Dear colleague,

The gap at L in aluminium depends on temperature partly through the term of the electron-phonon Hamiltonian that is quadratic in the ionic displacements. Below I derive that term twice, by an expansion in real space and by a phase-factor calculation in reciprocal space, and then evaluate it for a two-wave model of the gap.

## Conventions and result

The crystal has $N$ cells of volume $\Omega$, one ion of mass $M$ per cell, and periodic boundary conditions. Spin is suppressed. Wavevectors $\mathbf k,\mathbf q,\mathbf q'$ lie in the first Brillouin zone. Bloch states are $\psi_{n\mathbf k}=N^{-1/2}e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k}$, with $u_{n\mathbf k}$ normalised in one cell and $\psi_{n,\mathbf k+\mathbf G}=\psi_{n\mathbf k}$ for reciprocal lattice vectors $\mathbf G$. The ion at $\mathbf R_l$ is displaced by

$$\mathbf u_l=\frac{1}{\sqrt N}\sum_{\mathbf q\nu}\ell_{\mathbf q\nu}\,\mathbf e_\nu(\mathbf q)\,e^{i\mathbf q\cdot\mathbf R_l}A_{\mathbf q\nu},\qquad \ell_{\mathbf q\nu}=\sqrt{\frac{\hbar}{2M\omega_{\mathbf q\nu}}},\qquad A_{\mathbf q\nu}=a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}. \tag{1}$$

Here $|\mathbf e_\nu|=1$, $\mathbf e_\nu(-\mathbf q)=\mathbf e_\nu^*(\mathbf q)$ and $\omega_{-\mathbf q\nu}=\omega_{\mathbf q\nu}>0$. The three uniform translations are omitted, which fixes the centre of mass. All $A_{\mathbf q\nu}$ commute, since they are combinations of position operators.

Let $V(\mathbf r;\{\mathbf u\})$ be the local potential felt by an electron. Its second variation in normal coordinates is defined by

$$\Delta_{\mathbf q\nu}\Delta_{\mathbf q'\nu'}v(\mathbf r)=e^{-i(\mathbf q+\mathbf q')\cdot\mathbf r}\,\ell_{\mathbf q\nu}\ell_{\mathbf q'\nu'}\sum_{l\alpha,l'\beta}e_{\alpha\nu}(\mathbf q)e_{\beta\nu'}(\mathbf q')\,e^{i\mathbf q\cdot\mathbf R_l+i\mathbf q'\cdot\mathbf R_{l'}}\frac{\partial^2V}{\partial u_{l\alpha}\partial u_{l'\beta}}, \tag{2}$$

with the derivatives taken at zero displacement. The result has three parts.

**Vertex.**
$$H_2=\frac1N\sum_{\mathbf k\mathbf q\mathbf q'}\sum_{mn\nu\nu'}g^{DW}_{mn\nu\nu'}(\mathbf k,\mathbf q,\mathbf q')\,c^\dagger_{m,\mathbf k+\mathbf q+\mathbf q'}c_{n\mathbf k}A_{\mathbf q\nu}A_{\mathbf q'\nu'}, \tag{3}$$
$$g^{DW}_{mn\nu\nu'}(\mathbf k,\mathbf q,\mathbf q')=\tfrac12\langle u_{m,\mathbf k+\mathbf q+\mathbf q'}|\Delta_{\mathbf q\nu}\Delta_{\mathbf q'\nu'}v|u_{n\mathbf k}\rangle_{\rm cell}. \tag{4}$$

**Thermal average over phonons**, with $n_{\mathbf q\nu}$ the Bose occupation.
$$\langle H_2\rangle=\frac1N\sum_{\mathbf k mn}\sum_{\mathbf q\nu}g^{DW}_{mn\nu\nu}(\mathbf k,\mathbf q,-\mathbf q)\,(2n_{\mathbf q\nu}+1)\,c^\dagger_{m\mathbf k}c_{n\mathbf k}. \tag{5}$$

**Rigid ions.** If $V=\sum_l w(\mathbf r-\mathbf R_l-\mathbf u_l)$ and $v(\mathbf Q)=\Omega^{-1}\int w(\mathbf r)e^{-i\mathbf Q\cdot\mathbf r}d^3r$, averaging the whole potential replaces

$$v(\mathbf G)\;\to\;v(\mathbf G)\,e^{-\langle(\mathbf G\cdot\mathbf u)^2\rangle/2}, \tag{6}$$

and (5) is the first correction in the expansion of this exponential.

## First derivation: expansion in real space

**Vertex.** The second-order Taylor term of the potential is $V_2=\frac12\sum u_{l\alpha}u_{l'\beta}\,\partial^2V/\partial u_{l\alpha}\partial u_{l'\beta}$. Inserting (1) and using (2) gives

$$V_2(\mathbf r)=\frac1{2N}\sum_{\mathbf q\nu,\mathbf q'\nu'}e^{i(\mathbf q+\mathbf q')\cdot\mathbf r}\,\Delta_{\mathbf q\nu}\Delta_{\mathbf q'\nu'}v(\mathbf r)\,A_{\mathbf q\nu}A_{\mathbf q'\nu'} .$$

Moving the pattern of displacements by a lattice vector $\mathbf R_p$ moves the potential by $\mathbf R_p$. The second derivative for ions $l,l'$ at $\mathbf r+\mathbf R_p$ therefore equals that for the ions at $\mathbf R_l-\mathbf R_p$ and $\mathbf R_{l'}-\mathbf R_p$, taken at $\mathbf r$. The double sum in (2) thus gains the factor $e^{i(\mathbf q+\mathbf q')\cdot\mathbf R_p}$, which the prefactor removes, so $\Delta\Delta v$ has the period of the lattice.

In the matrix element between $\psi_{m\mathbf k'}$ and $\psi_{n\mathbf k}$, the integral over the crystal splits into one cell integral times

$$\frac1N\sum_pe^{i(\mathbf k+\mathbf q+\mathbf q'-\mathbf k')\cdot\mathbf R_p},$$

which is 1 if $\mathbf k'=\mathbf k+\mathbf q+\mathbf q'$ up to a reciprocal lattice vector and 0 otherwise. Multiplying by $c^\dagger_{m\mathbf k'}c_{n\mathbf k}$ and summing gives (3) and (4). The factor $\frac12$ is that of the Taylor series, and the sum runs over ordered pairs of modes.

**Thermal average.** In a thermal state of independent oscillators, the nonzero averages of two ladder operators are $\langle a^\dagger a\rangle=n$ and $\langle aa^\dagger\rangle=n+1$, with both operators belonging to one mode. Hence

$$\langle A_{\mathbf q\nu}A_{\mathbf q'\nu'}\rangle=\delta_{\mathbf q',-\mathbf q}\,\delta_{\nu\nu'}\left[(n_{\mathbf q\nu}+1)+n_{-\mathbf q\nu}\right]=\delta_{\mathbf q',-\mathbf q}\,\delta_{\nu\nu'}(2n_{\mathbf q\nu}+1),$$

and (3) becomes (5).

**Rigid ions.** Now the second derivatives vanish for $l\ne l'$, and for $\mathbf q'=-\mathbf q$, $\nu'=\nu$

$$\Delta_{\mathbf q\nu}\Delta_{-\mathbf q\nu}v=\ell_{\mathbf q\nu}^2\,(\mathbf e_\nu\cdot\nabla)(\mathbf e_\nu^*\cdot\nabla)\sum_lw(\mathbf r-\mathbf R_l).$$

Its Fourier coefficient at $\mathbf G$ is $-\ell_{\mathbf q\nu}^2|\mathbf G\cdot\mathbf e_\nu|^2v(\mathbf G)$. The mean second-order potential therefore has the coefficient

$$-\frac{v(\mathbf G)}{2N}\sum_{\mathbf q\nu}\ell_{\mathbf q\nu}^2|\mathbf G\cdot\mathbf e_\nu(\mathbf q)|^2(2n_{\mathbf q\nu}+1)=-\tfrac12\langle(\mathbf G\cdot\mathbf u)^2\rangle\,v(\mathbf G), \tag{7}$$

where the last step takes the average of the square of (1).

For all orders, use the fact that the position density of a thermal harmonic oscillator is Gaussian, so that $\mathbf u_l$ has a Gaussian density with covariance $C_{\alpha\beta}=\langle u_\alpha u_\beta\rangle$. Let $p_s$ be the Gaussian with covariance $sC$. It obeys the diffusion equation $\partial_sp_s=\frac12\sum_{\alpha\beta}C_{\alpha\beta}\partial_\alpha\partial_\beta p_s$. The smeared ion $\int p_s(\mathbf u)w(\mathbf r-\mathbf u)\,d^3u$ obeys the same equation, so its Fourier coefficient satisfies

$$\frac{dv_s(\mathbf G)}{ds}=-\tfrac12\langle(\mathbf G\cdot\mathbf u)^2\rangle\,v_s(\mathbf G),\qquad v_0(\mathbf G)=v(\mathbf G).$$

Integration from $s=0$ to $s=1$ gives (6), and the term linear in $s$ is (7).

## Second derivation: phase factors in reciprocal space

**Vertex.** Take rigid ions from the start. Between plane waves the potential has the elements

$$\langle\mathbf p+\mathbf Q|V|\mathbf p\rangle=v(\mathbf Q)\,\frac1N\sum_le^{-i\mathbf Q\cdot\mathbf R_l}e^{-i\mathbf Q\cdot\mathbf u_l}. \tag{8}$$

The displacements sit in a phase, whose second-order part is $-\frac12(\mathbf Q\cdot\mathbf u_l)^2$. With (1), the sum over $l$ requires $\mathbf Q=\mathbf q+\mathbf q'+\mathbf G$ for some $\mathbf G$, and each ordered pair of modes contributes

$$\frac1N\left[-\tfrac12\,\ell_{\mathbf q\nu}\ell_{\mathbf q'\nu'}\,(\mathbf Q\cdot\mathbf e_\nu(\mathbf q))(\mathbf Q\cdot\mathbf e_{\nu'}(\mathbf q'))\,v(\mathbf Q)\right]A_{\mathbf q\nu}A_{\mathbf q'\nu'} .$$

Expand $u_{n\mathbf k}=\Omega^{-1/2}\sum_{\mathbf G}b_{n\mathbf k}(\mathbf G)e^{i\mathbf G\cdot\mathbf r}$. The coefficient of $c^\dagger_{m,\mathbf k+\mathbf q+\mathbf q'}c_{n\mathbf k}A_{\mathbf q\nu}A_{\mathbf q'\nu'}/N$ is then

$$g^{DW}=-\tfrac12\ell_{\mathbf q\nu}\ell_{\mathbf q'\nu'}\sum_{\mathbf G\mathbf G'}b^*_{m,\mathbf k+\mathbf q+\mathbf q'}(\mathbf G')\,b_{n\mathbf k}(\mathbf G)\,(\mathbf Q\cdot\mathbf e_\nu)(\mathbf Q\cdot\mathbf e_{\nu'})\,v(\mathbf Q),\quad \mathbf Q=\mathbf q+\mathbf q'+\mathbf G'-\mathbf G. \tag{9}$$

Differentiating the phase in (8) along the two modes brings down $(-i\mathbf Q\cdot\mathbf e_\nu)(-i\mathbf Q\cdot\mathbf e_{\nu'})$. The periodic function (2) therefore has the Fourier coefficients $-\ell_{\mathbf q\nu}\ell_{\mathbf q'\nu'}(\mathbf Q\cdot\mathbf e_\nu)(\mathbf Q\cdot\mathbf e_{\nu'})v(\mathbf Q)$, and (9) is the cell matrix element (4) written in plane waves.

**Thermal average.** Here I average the full phase first and expand afterwards. Relabelling $-\mathbf q\to\mathbf q$ in the creation part of (1) gives

$$\mathbf Q\cdot\mathbf u_l=\sum_{\mathbf q\nu}(\alpha_{\mathbf q\nu}a_{\mathbf q\nu}+\alpha^*_{\mathbf q\nu}a^\dagger_{\mathbf q\nu}),\qquad \alpha_{\mathbf q\nu}=N^{-1/2}\ell_{\mathbf q\nu}\,\mathbf Q\cdot\mathbf e_\nu(\mathbf q)\,e^{i\mathbf q\cdot\mathbf R_l},$$

so the phase factorises into independent modes. For one mode, the Baker-Campbell-Hausdorff formula with $[a,a^\dagger]=1$ gives

$$e^{-i(\alpha a+\alpha^*a^\dagger)}=e^{-|\alpha|^2/2}\,e^{-i\alpha^*a^\dagger}e^{-i\alpha a}.$$

With $x=e^{-\hbar\omega/k_BT}$ and $n=x/(1-x)$, the thermal moments are

$$\langle a^{\dagger j}a^j\rangle=(1-x)\sum_{r\ge j}x^r\frac{r!}{(r-j)!}=j!\,n^j .$$

Terms with unequal powers of $a^\dagger$ and $a$ average to zero. What remains is

$$\langle e^{-i(\alpha a+\alpha^*a^\dagger)}\rangle=e^{-|\alpha|^2/2}\sum_j\frac{(-|\alpha|^2)^j}{(j!)^2}\,j!\,n^j=e^{-|\alpha|^2(2n+1)/2}. \tag{10}$$

The product over modes depends on $\mathbf R_l$ neither in $|\alpha|$ nor in $n$. The sum over $l$ in (8) then leaves $\mathbf Q=\mathbf G$, and

$$\langle e^{-i\mathbf G\cdot\mathbf u}\rangle=\exp\Big[-\frac1{2N}\sum_{\mathbf q\nu}\ell_{\mathbf q\nu}^2|\mathbf G\cdot\mathbf e_\nu(\mathbf q)|^2(2n_{\mathbf q\nu}+1)\Big].$$

The second-order part of (10) is $-\frac12|\alpha|^2(2n+1)$, which must equal $-\frac12\langle(\alpha a+\alpha^*a^\dagger)^2\rangle$. The sum in the exponent is therefore $\langle(\mathbf G\cdot\mathbf u)^2\rangle$, and (6) follows. The term linear in the exponent, multiplied by $v(\mathbf G)$ and put between Bloch states, is the sum of (9) over $\mathbf q'=-\mathbf q$, $\nu'=\nu$ with weights $2n_{\mathbf q\nu}+1$. That is (5).

## The gap at L

At L, $\mathbf k=\mathbf G/2$ with $\mathbf G=(2\pi/a)(1,1,1)$ and $a$ the cubic lattice constant. Keep the two degenerate plane waves $e^{\pm i\mathbf G\cdot\mathbf r/2}$ and an inversion-symmetric ion, so that $v(\mathbf G)=v(-\mathbf G)$ is real. The eigenstates are the even and odd combinations, with energies split by $2|v(\mathbf G)|$. By (9) their diagonal vertices are

$$g^{DW}_{\pm\pm\nu\nu}(\mathbf q,-\mathbf q)=\mp\tfrac12\ell_{\mathbf q\nu}^2|\mathbf G\cdot\mathbf e_\nu|^2v(\mathbf G),$$

so the two levels move towards each other. By (6) the gap of the averaged potential is

$$E_g(T)=2|v(\mathbf G)|\,e^{-W},\qquad W=\tfrac12G^2\langle u_x^2\rangle, \tag{11}$$

where cubic symmetry has made $\langle u_\alpha u_\beta\rangle$ isotropic. In a Debye model, with $9\omega^2/\omega_D^3$ modes per ion and unit frequency up to $\omega_D=k_B\Theta/\hbar$,

$$\langle u_x^2\rangle=\frac{1}{3N}\sum_{\mathbf q\nu}\ell_{\mathbf q\nu}^2(2n_{\mathbf q\nu}+1)=\frac{3\hbar^2}{2Mk_B\Theta}\int_0^1x\coth\frac{x\Theta}{2T}\,dx .$$

At $T=0$ the integral is $\frac12$.

I take $\Theta$ = 428 K (compiled value, Wikipedia), held constant in temperature, and $M$ = 27 amu. The lattice constant, 4 Å at all temperatures, and $|v(\mathbf G)|$ = 0.25 eV are assumed parameters. The energies are thus those of the model.

| | 0 K | 300 K |
|---|---|---|
| $\langle u_x^2\rangle^{1/2}$ (pm) | 5.61 | 9.65 |
| $W$ | 0.0117 | 0.0345 |
| gap $E_g$ (eV) | 0.4942 | 0.4831 |
| shift from $2\lvert v(\mathbf G)\rvert$ (meV) | −5.79 | −16.9 |
| shift from (5) alone (meV) | −5.83 | −17.2 |

Between 0 K and 300 K the model gap changes by −11.2 meV. The ratio of the two gaps, 0.9774, does not contain the assumed $|v(\mathbf G)|$.

These shifts belong to the averaged potential. The term linear in the displacements, $H_1$, has zero thermal mean, but in second-order perturbation theory it supplies two factors $A$ and hence the same power $\ell^2$ as (5). Before you compare a measured shift with the table, that contribution has to be added.

The plot below shows the gap of the averaged potential against temperature, from (11) and with the correction (5) alone, for the same $\Theta$, $M$, $a$ and $|v(\mathbf G)|$ as in the table. At low temperature the gap is nearly constant, held below $2|v(\mathbf G)|$ by the zero-point motion, and on warming it falls almost linearly. The correction (5) alone overestimates the decrease, by an amount that grows with temperature but stays small compared with the shift itself.

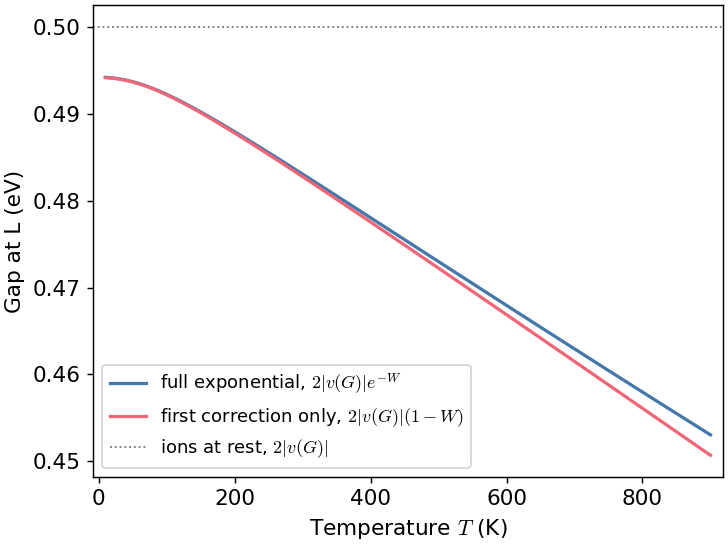

## What each route assumes

Both routes assume a local potential, harmonic phonons of positive frequency in a thermal state independent of the electrons, and a fixed centre of mass.

**The real-space route** needs, for (3) to (5), a potential that is twice differentiable in the displacements and moves with the pattern of ions. The potential may deform as the ions move, so screening that follows them is included. Rigid ions enter at (7), and the Gaussian position density enters in the step to all orders.

**The reciprocal-space route** assumes rigid ions from (8) onwards, and an ion potential with a Fourier transform. It uses the commutator of the ladder operators and the Bose weights in place of a position density. It gives the vertex as the explicit sum (9), and the thermal factor to all orders before any expansion of the average.